\section{The Kuramoto--Sivashinsky equation for a meandering step}

A step that grows by capturing adatoms from the terrace in front of it, and none from the terrace behind it, loses its straight shape above a critical deposition flux. We first find this flux by linear stability analysis. We then expand in the distance from threshold and reduce the diffusion problem with its moving boundary to one local, nonlinear equation for the shape of the step.

\subsection{Premises and conventions}

The terraces lie in the $(x,y)$ plane. A step of monolayer height runs on average along $y$ and advances toward positive $x$, so that the upper terrace lies behind it and the lower terrace in front. Its position is
\begin{equation}
x=V_0t+z(y,t),
\end{equation}
where $V_0$ is the velocity of the straight step, determined below. The meander $z$ is thus a displacement within the surface plane, measured in the frame of the straight step and counted positive in the direction of growth. It is taken to be smooth and single-valued. A subscript that names a coordinate or a time variable denotes a partial derivative. The unit normal $\mathbf n$ pointing into the lower terrace, the normal velocity $v_n$ and the curvature $\kappa$ are
\begin{equation}
\mathbf n=\frac{(1,\,-z_y)}{(1+z_y^2)^{1/2}},\qquad
v_n=\frac{V_0+z_t}{(1+z_y^2)^{1/2}},\qquad
\kappa=-\frac{z_{yy}}{(1+z_y^2)^{3/2}} .
\label{eq:geometry}
\end{equation}
With this sign, $\kappa$ is positive at the tip of a protrusion. The model rests on five premises.

\begin{enumerate}
\item There is one species of adatom, with number $c$ per unit area. Adatoms arrive with a uniform flux $F$, diffuse with an isotropic coefficient $D$ and desorb after a mean time $\tau$. No islands nucleate, and fluctuations are left out.
\item The step is one-sided. It exchanges atoms with the lower terrace, while adatoms on the upper terrace neither attach to it nor cross it. Each incorporated atom adds an area $\Omega$ to the upper terrace.
\item The step is isolated. The lower terrace extends to $x\to\infty$, where $c$ stays bounded, and no other step exerts a force on it.
\item The step has an isotropic line tension $\beta$ and is in local equilibrium, at temperature $T$, with an ideal gas of adatoms at its foot. At a straight step this gas has the density $c_{\rm eq}$. The shift of this density with curvature is taken to first order in $\kappa$.
\item The adatom gas is dilute, $\Omega c\ll1$, and quasi-static. We omit $c_t$ from the diffusion equation, and we omit the adatoms swept up by the motion of the step from its mass balance.
\end{enumerate}

By premises 1 and 5, the density on the lower terrace obeys
\begin{equation}
D\,(c_{xx}+c_{yy})+F-\frac{c}{\tau}=0,\qquad x>V_0t+z .
\label{eq:diffusion}
\end{equation}
This equation contains one length, the diffusion length $x_s=\sqrt{D\tau}$.

Adding one atom to a step of curvature $\kappa$ lengthens the step by $\Omega\kappa$, so the chemical potential of the step atoms is raised by $\beta\Omega\kappa$. The ideal gas in equilibrium with them has the density $c_{\rm eq}\exp(\beta\Omega\kappa/k_BT)$. To first order in $\kappa$, premise 4 gives the Gibbs--Thomson condition
\begin{equation}
c=c_{\rm eq}(1+\Gamma\kappa)\quad\text{at the step},\qquad
\Gamma=\frac{\Omega\beta}{k_BT},
\label{eq:gibbs}
\end{equation}
where $\Gamma$ is the capillary length and $\Gamma|\kappa|\ll1$.

The diffusion current is $-D\nabla c$, so a unit length of step receives $D\,\mathbf n\cdot\nabla c$ atoms per unit time from the lower terrace. By premises 2 and 5, $v_n=\Omega D\,\mathbf n\cdot\nabla c$. On inserting \eqref{eq:geometry}, the square roots cancel and leave
\begin{equation}
V_0+z_t=\Omega D\,(c_x-z_yc_y)\quad\text{at the step}.
\label{eq:balance}
\end{equation}
Equations \eqref{eq:diffusion}--\eqref{eq:balance} form a closed problem: the first two fix $c$ for a given shape, and the third moves the shape.

\subsection{The straight step and its linear stability}

Write $X=x-V_0t$, and let $\Delta=F\tau-c_{\rm eq}$ be the excess of the density far from the step over its equilibrium value. For $z=0$, the bounded solution of \eqref{eq:diffusion} that satisfies \eqref{eq:gibbs}, and the velocity that follows from \eqref{eq:balance}, are
\begin{equation}
c_0(X)=F\tau-\Delta\,e^{-X/x_s},\qquad V_0=\frac{\Omega D\Delta}{x_s}.
\label{eq:straight}
\end{equation}
The step advances for $\Delta>0$. For this profile the omitted time derivative is $-V_0\,dc_0/dX$, and the ratio of its magnitude to that of the diffusion term is $V_0x_s/D=\Omega\Delta$. Premise 5 therefore includes the condition $\Omega\Delta\ll1$.

Now perturb the step by $z=a\,e^{iky+\omega t}$, with wavenumber $k$, growth rate $\omega$ and infinitesimal amplitude $a$. The perturbation of the density obeys the homogeneous part of \eqref{eq:diffusion} and is bounded, so that
\begin{equation}
c=c_0(X)+b\,e^{-\Lambda X/x_s}\,e^{iky+\omega t},\qquad
\Lambda=\sqrt{1+q^2},\qquad q=kx_s .
\end{equation}
The boundary conditions hold at $X=z$. To first order in $a$, the profile $c_0$ there has the value $c_{\rm eq}+z\Delta/x_s$ and the slope $\Delta/x_s-z\Delta/x_s^2$. The curvature is $k^2z$, and $z_yc_y$ is of second order. Equations \eqref{eq:gibbs} and \eqref{eq:balance} become
\begin{equation}
b+\frac{\Delta}{x_s}\,a=c_{\rm eq}\Gamma k^2a,\qquad
\omega a=-\Omega D\left(\frac{\Delta}{x_s^2}\,a+\frac{\Lambda}{x_s}\,b\right).
\end{equation}
Eliminating $b$ gives the dispersion relation
\begin{equation}
\omega=\frac{\Omega D}{x_s^2}\left[\Delta\,(\Lambda-1)-\frac{c_{\rm eq}\Gamma}{x_s}\,q^2\Lambda\right].
\label{eq:dispersion}
\end{equation}
The first term is positive during growth: a protrusion collects more adatoms than an indentation and runs further ahead. The second term is negative: line tension raises the density at the tip of a protrusion and reduces the current into it.

To locate the threshold, define
\begin{equation}
\Delta_c=\frac{2c_{\rm eq}\Gamma}{x_s},\qquad
\varepsilon=\frac{\Delta}{\Delta_c}-1,\qquad
v=\frac{\Omega D\Delta_c}{x_s},
\label{eq:definitions}
\end{equation}
so that $V_0=(1+\varepsilon)v$. With $q^2=(\Lambda-1)(\Lambda+1)$, the dispersion relation factorises:
\begin{equation}
\omega=\frac{v}{x_s}\,(\Lambda-1)\left[1+\varepsilon-\frac{\Lambda(\Lambda+1)}{2}\right].
\label{eq:factorised}
\end{equation}
For $k\neq0$ we have $\Lambda>1$, and $\Lambda(\Lambda+1)/2$ rises monotonically from 1 as $|k|$ increases. Every such mode therefore decays when $\varepsilon\le0$, whereas a band of long waves grows when $\varepsilon>0$. The threshold $\varepsilon=0$ corresponds to the flux
\begin{equation}
F_c=\frac{c_{\rm eq}}{\tau}\left(1+\frac{2\Gamma}{x_s}\right),
\label{eq:threshold}
\end{equation}
and $v$ is the velocity of the straight step at this flux.

The derivative of \eqref{eq:factorised} with respect to $\Lambda$ is proportional to $1+\varepsilon-(3\Lambda^2-1)/2$, which vanishes at $\Lambda^2=1+2\varepsilon/3$. The fastest mode thus has
\begin{equation}
q_m^2=\frac{2\varepsilon}{3},\qquad
\omega_m=\frac{v}{x_s}\left[\left(1+\frac{2\varepsilon}{3}\right)^{3/2}-1-\varepsilon\right]
=\frac{v}{x_s}\left[\frac{\varepsilon^2}{6}+O(\varepsilon^3)\right].
\label{eq:fastest}
\end{equation}

\subsection{Scales near threshold}

From here on we assume $0<\varepsilon\ll1$. By \eqref{eq:fastest}, the growing meander varies over lengths of order $x_s\varepsilon^{-1/2}$ and times of order $(x_s/v)\,\varepsilon^{-2}$.

The scale of the amplitude follows from a particular solution of the nonlinear problem. A straight step tilted by a constant slope $z_y$ has no curvature, and by isotropy it moves along its normal with the velocity $V_0$. Setting $v_n=V_0$ in \eqref{eq:geometry} gives
\begin{equation}
z_t=V_0\left(\sqrt{1+z_y^2}-1\right)=\frac{V_0}{2}\,z_y^2+O(z_y^4).
\label{eq:tilt}
\end{equation}
For a meander of amplitude $a$ on the length scale just found, this term is of order $v\varepsilon a^2/x_s^2$, while the linear growth $\omega_m a$ is of order $v\varepsilon^2a/x_s$. The two balance for $a\sim\varepsilon x_s$. We therefore seek solutions with amplitude of order $\varepsilon x_s$, for which $z_t$ is of order $\varepsilon^3v$. The mass balance has to be carried to third order in $\varepsilon$.

\subsection{Coordinates attached to the step}

The moving boundary is fixed at $\xi=0$ by the dimensionless variables
\begin{equation}
\xi=\frac{X-z}{x_s},\qquad \eta=\frac{y}{x_s},\qquad \theta=\frac{vt}{x_s},\qquad
h=\frac{z}{x_s},\qquad u=\frac{F\tau-c}{\Delta_c}.
\end{equation}
By the chain rule, $x_s\partial_x$ becomes $\partial_\xi$ and $x_s\partial_y$ becomes $\partial_\eta-h_\eta\partial_\xi$. Equation \eqref{eq:diffusion} states that $x_s^2\nabla^2u=u$. Applying each operator twice turns it into
\begin{equation}
(1+h_\eta^2)\,u_{\xi\xi}-2h_\eta u_{\xi\eta}-h_{\eta\eta}u_\xi+u_{\eta\eta}-u=0,\qquad \xi>0,
\end{equation}
with $u\to0$ as $\xi\to\infty$. Since $c_{\rm eq}\Gamma/(x_s\Delta_c)=1/2$, the conditions \eqref{eq:gibbs} and \eqref{eq:balance} at $\xi=0$ read
\begin{align}
u&=1+\varepsilon+\frac{h_{\eta\eta}}{2(1+h_\eta^2)^{3/2}},\\
1+\varepsilon+h_\theta&=-(1+h_\eta^2)\,u_\xi+h_\eta u_\eta .
\end{align}
The parameter $\varepsilon$ is the single parameter left in these three equations.

The scales near threshold are built in by writing
\begin{equation}
Y=\varepsilon^{1/2}\eta,\qquad \Theta=\varepsilon^2\theta,\qquad h=\varepsilon H(Y,\Theta),
\label{eq:slow}
\end{equation}
where $H$ and its derivatives are taken to be of order one. The coordinate $\xi$ is not rescaled, because the density varies across the terrace on the length $x_s$. Then $h_\eta=\varepsilon^{3/2}H_Y$, $h_{\eta\eta}=\varepsilon^2H_{YY}$ and $h_\theta=\varepsilon^3H_\Theta$. With a prime for $\partial_\xi$ and the operator $\mathcal L=\partial_\xi^2-1$, the problem becomes
\begin{align}
\mathcal Lu&=-\varepsilon\,u_{YY}+\varepsilon^2\left(H_{YY}u'+2H_Yu'_Y\right)-\varepsilon^3H_Y^2\,u'',
\label{eq:bulk}\\
u\big|_{\xi=0}&=1+\varepsilon+\tfrac12\varepsilon^2H_{YY}+O(\varepsilon^5),
\label{eq:edge}\\
1+\varepsilon+\varepsilon^3H_\Theta&=\left[-(1+\varepsilon^3H_Y^2)\,u'+\varepsilon^2H_Yu_Y\right]_{\xi=0}.
\label{eq:motion}
\end{align}

\subsection{Solution order by order}

For a given shape $H$, insert the formal series $u=u_0+\varepsilon u_1+\varepsilon^2u_2+\varepsilon^3u_3+\dots$. At each order, \eqref{eq:bulk} is an ordinary differential equation in $\xi$. Its homogeneous solutions are $e^{\pm\xi}$, so decay at infinity and the boundary value \eqref{eq:edge} fix the solution uniquely. Particular solutions follow from the identities
\begin{equation}
\mathcal L\left(\xi e^{-\xi}\right)=-2e^{-\xi},\qquad
\mathcal L\left(\xi^2e^{-\xi}\right)=(2-4\xi)\,e^{-\xi}.
\label{eq:identities}
\end{equation}

\paragraph{Zeroth and first order.}
At zeroth order $\mathcal Lu_0=0$ and $u_0(0)=1$. The solution does not depend on $Y$, so at first order $\mathcal Lu_1=0$, with $u_1(0)=1$. Hence
\begin{equation}
u_0=u_1=e^{-\xi}.
\end{equation}
Since $-u_0'(0)=-u_1'(0)=1$, these terms supply the $1+\varepsilon$ on the left of \eqref{eq:motion}. They describe the advance of the straight step.

\paragraph{Second order.}
The $Y$ derivatives of $u_0$ and $u_1$ vanish, which leaves
\begin{equation}
\mathcal Lu_2=H_{YY}u_0'=-H_{YY}\,e^{-\xi},\qquad u_2(0)=\tfrac12H_{YY}.
\end{equation}
The first identity in \eqref{eq:identities} gives the particular solution $\tfrac12H_{YY}\,\xi e^{-\xi}$, and the boundary value adds $\tfrac12H_{YY}\,e^{-\xi}$:
\begin{equation}
u_2=\tfrac12H_{YY}\,(1+\xi)\,e^{-\xi}.
\end{equation}
At this order \eqref{eq:motion} demands $u_2'(0)=0$. Because $u_2'=-\tfrac12H_{YY}\,\xi e^{-\xi}$, the demand is met for any $H$. The diffusive gain of a protrusion and its Gibbs--Thomson loss cancel at this order, which is the threshold condition found above.

\paragraph{Third order.}
The source now contains the variation of $u_2$ along the step, the excess supersaturation carried by $u_1$, and the squared slope:
\begin{equation}
\begin{aligned}
\mathcal Lu_3&=-(u_2)_{YY}+H_{YY}u_1'-H_Y^2u_0''\\
&=-\left[\tfrac12H_{YYYY}\,(1+\xi)+H_{YY}+H_Y^2\right]e^{-\xi},
\end{aligned}
\end{equation}
with $u_3(0)=0$. The form $u_3=(P\xi+Q\xi^2)\,e^{-\xi}$, with $P$ and $Q$ independent of $\xi$, satisfies both boundary conditions. By \eqref{eq:identities} it gives $\mathcal Lu_3=(-2P+2Q-4Q\xi)\,e^{-\xi}$. Matching the terms proportional to $\xi$, and then the constant terms, yields
\begin{equation}
Q=\tfrac18H_{YYYY},\qquad
P=\tfrac38H_{YYYY}+\tfrac12H_{YY}+\tfrac12H_Y^2 .
\end{equation}
In \eqref{eq:motion}, $u_Y$ is of order $\varepsilon^2$, so the term $\varepsilon^2H_Yu_Y$ first contributes at fourth order. The third-order terms are
\begin{equation}
H_\Theta=-u_3'(0)-H_Y^2\,u_0'(0)=-P+H_Y^2 .
\end{equation}
Inserting $P$ gives a closed equation for the shape,
\begin{equation}
H_\Theta=-\tfrac12H_{YY}-\tfrac38H_{YYYY}+\tfrac12H_Y^2 .
\label{eq:scaledKS}
\end{equation}
The higher terms of the series add corrections of relative order $\varepsilon$ to this equation.

\subsection{The amplitude equation and its consequences}

By \eqref{eq:slow}, the derivatives in the original variables are $z_t=\varepsilon^3vH_\Theta$, $z_{yy}=\varepsilon^2H_{YY}/x_s$, $z_{yyyy}=\varepsilon^3H_{YYYY}/x_s^3$ and $z_y^2=\varepsilon^3H_Y^2$. Multiplying \eqref{eq:scaledKS} by $\varepsilon^3v$ therefore gives the Kuramoto--Sivashinsky equation
\begin{equation}
z_t=-\nu\,z_{yy}-K\,z_{yyyy}+\frac{v}{2}\,z_y^2 ,
\label{eq:KS}
\end{equation}
whose coefficients follow from \eqref{eq:definitions}:
\begin{align}
\nu&=\frac{\varepsilon vx_s}{2}=\frac{\Omega D}{2}\left(F\tau-c_{\rm eq}-\frac{2c_{\rm eq}\Gamma}{x_s}\right),
\label{eq:nu}\\
K&=\frac{3vx_s^3}{8}=\frac34\,\Omega Dc_{\rm eq}\Gamma x_s,
\label{eq:K}\\
v&=\frac{2\Omega Dc_{\rm eq}\Gamma}{x_s^2}.
\label{eq:v}
\end{align}
The result holds under premises 1--5, to leading order in $\varepsilon$ for $0<\varepsilon\ll1$, and for shapes that vary on the scales \eqref{eq:slow}. The coefficient $\nu=\Omega D\tau(F-F_c)/2$ changes sign at threshold, while $K$ and $v$ are threshold values. To this order the nonlinear term coincides with the geometric term \eqref{eq:tilt} of a tilted straight step.

The linear part of \eqref{eq:KS} has the growth rate $\omega_{\rm KS}(k)=\nu k^2-Kk^4$, which is positive for $0<|k|<k_0=\sqrt{\nu/K}$. Its maximum lies at $k_0/\sqrt2$, with wavelength and rate
\begin{equation}
\lambda_m=2\pi\sqrt{\frac{2K}{\nu}}=2\pi x_s\sqrt{\frac{3}{2\varepsilon}},\qquad
\omega_{\rm KS}^{\max}=\frac{\nu^2}{4K}=\frac{\varepsilon^2v}{6x_s}.
\label{eq:KSmode}
\end{equation}
These reproduce the wavenumber and the leading term of the rate in \eqref{eq:fastest}. If $y$, $t$ and $z$ are measured in the units
\begin{equation}
y_*=\sqrt{\frac K\nu},\qquad t_*=\frac{K}{\nu^2},\qquad z_*=\frac{\nu}{v}=\frac{\varepsilon x_s}{2},
\label{eq:units}
\end{equation}
then \eqref{eq:KS} takes the same form with $\nu=K=v=1$. The scale of the slope is $z_*/y_*=\varepsilon^{3/2}/\sqrt3$.

For a step that is periodic in $y$, the two linear terms are derivatives of periodic functions and average to zero over a period. Denoting that average by angle brackets, we find
\begin{equation}
\frac{d\langle z\rangle}{dt}=\frac v2\,\langle z_y^2\rangle\ge0 .
\end{equation}
A meandering step thus advances faster on average than a straight step at the same flux.

The nonlinear term also limits the growth of a weakly unstable mode. Take a step of period $2\pi/k$ with $k$ just below $k_0$, and an even profile $z=\langle z\rangle+A\cos ky+B\cos2ky+\dots$ with small $A>0$. Write $\omega_j=\omega_{\rm KS}(jk)$, and count $\omega_1$ and $B$ as being of order $A^2$. The third harmonic is then of order $A^3$ and acts on the fundamental at order $A^5$. Projecting \eqref{eq:KS} on the first two harmonics gives
\begin{equation}
\frac{dA}{dt}=\omega_1A+vk^2AB,\qquad
\frac{dB}{dt}=\omega_2B-\frac{vk^2}{4}A^2 .
\end{equation}
To leading order $k=k_0$ and $\omega_2=-12Kk_0^4$, so the second harmonic is damped. After its transient has decayed, $dB/dt$ is of order $A^4$ and drops out, leaving
\begin{equation}
B=-\frac{vA^2}{48\,\nu},\qquad
\frac{dA}{dt}=\omega_1A-\frac{v^2}{48\,K}A^3 .
\end{equation}
The amplitude saturates at $A^2=48\,K\omega_1/v^2$. The curvature has the magnitude $k^2(A+4B)$ at the crests and $k^2(A-4B)$ in the troughs. Since $B<0$, the advancing crests are flatter than the troughs between them.

\subsection{Numerical illustration: a model of GaN with Ga desorption}

Consider a model of a GaN surface at $T=1000$ K with terraces of width $\ell=2\ \mu$m. Gallium is taken as the single diffusing and desorbing species. We assume that nitrogen is available at the step, so that each captured Ga atom adds one Ga--N pair, and that premises 1--5 apply. The following round parameters are all assumed, and the results belong to the model and not to the real material: $\Omega=0.09$ nm$^2$, $D=1\ \mu$m$^2$/s, $\tau=0.01$ s, an equilibrium coverage $\Omega c_{\rm eq}=0.02$ and a line tension $\beta=2$ eV/nm.

These values give $x_s=100$ nm and $\Gamma=2.09$ nm. The finite terrace ends at a descending step, which by premise 2 imposes $c_x=0$ at $X=\ell$. For straight steps the exponential in \eqref{eq:straight} is then replaced by $\cosh[(\ell-X)/x_s]/\cosh(\ell/x_s)$, and the velocity by $V_0\tanh(\ell/x_s)$. With $\ell/x_s=20$, this changes the velocity by the fraction $8.5 \times 10^{-18}$, in keeping with premise 3.

Deposition balances desorption at $\Omega c_{\rm eq}/\tau=2.000$ monolayers per second. By \eqref{eq:threshold}, the step becomes unstable at $\Omega F_c=2.084$ monolayers per second. We choose $\varepsilon=0.1$, which corresponds to $\Omega F=2.092$ monolayers per second. The coverage far from the step is $\Omega F\tau=0.0209$, and $\Omega\Delta=0.092\,\%$; both are small, as premise 5 requires. The straight step advances at $V_0=9.19$ nm/s. It incorporates the fraction $V_0/(\Omega F\ell)=0.22\,\%$ of the Ga deposited on a terrace, and the rest desorbs.

Equations \eqref{eq:nu}--\eqref{eq:v} give the coefficients
\begin{equation}
\nu=41.8\ \mathrm{nm^2/s},\qquad
K=3.13 \times 10^{6}\ \mathrm{nm^4/s},\qquad
v=8.36\ \mathrm{nm/s}.
\end{equation}
By \eqref{eq:KSmode}, the fastest meander has the wavelength $\lambda_m=2.43\ \mu$m and grows by a factor $e$ in $7200$ s. In that time the step travels $66\ \mu$m, which corresponds to the growth of $33$ monolayers. The maximum rate \eqref{eq:fastest} of the unexpanded dispersion relation is lower than $\omega_{\rm KS}^{\max}$ by $1.1\,\%$.

The wavenumber $q=kx_s$ is varied in the figure, which shows the growth rate \eqref{eq:factorised} for $\varepsilon=0$, $0.05$ and $0.1$, with $x_s=100$ nm and $v=8.36$ nm/s held fixed. At threshold every mode with $q>0$ decays, while above it a band of long waves grows and widens with $\varepsilon$. For $\varepsilon=0.1$, the rate $\omega_{\rm KS}=\nu k^2-Kk^4$ follows the full result closely over the whole unstable band, through the maximum at $q_m=0.26$ to the zero near $k_0x_s=0.37$.

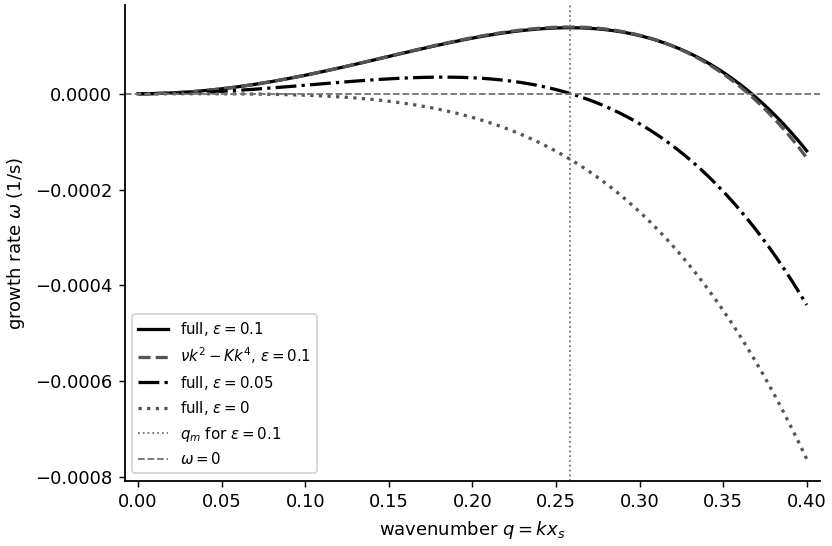

The scale of displacement at which the nonlinear term competes with the linear ones is, by \eqref{eq:units}, $z_*=5$ nm. The corresponding slope is $z_*/y_*=0.018$, and the Gibbs--Thomson parameter is $\Gamma z_*/y_*^2=1.4 \times 10^{-4}$, small as premise 4 requires. In this model the meander therefore becomes nonlinear on a displacement scale far below both the diffusion length and the terrace width, while its wavelength is $24$ times the diffusion length.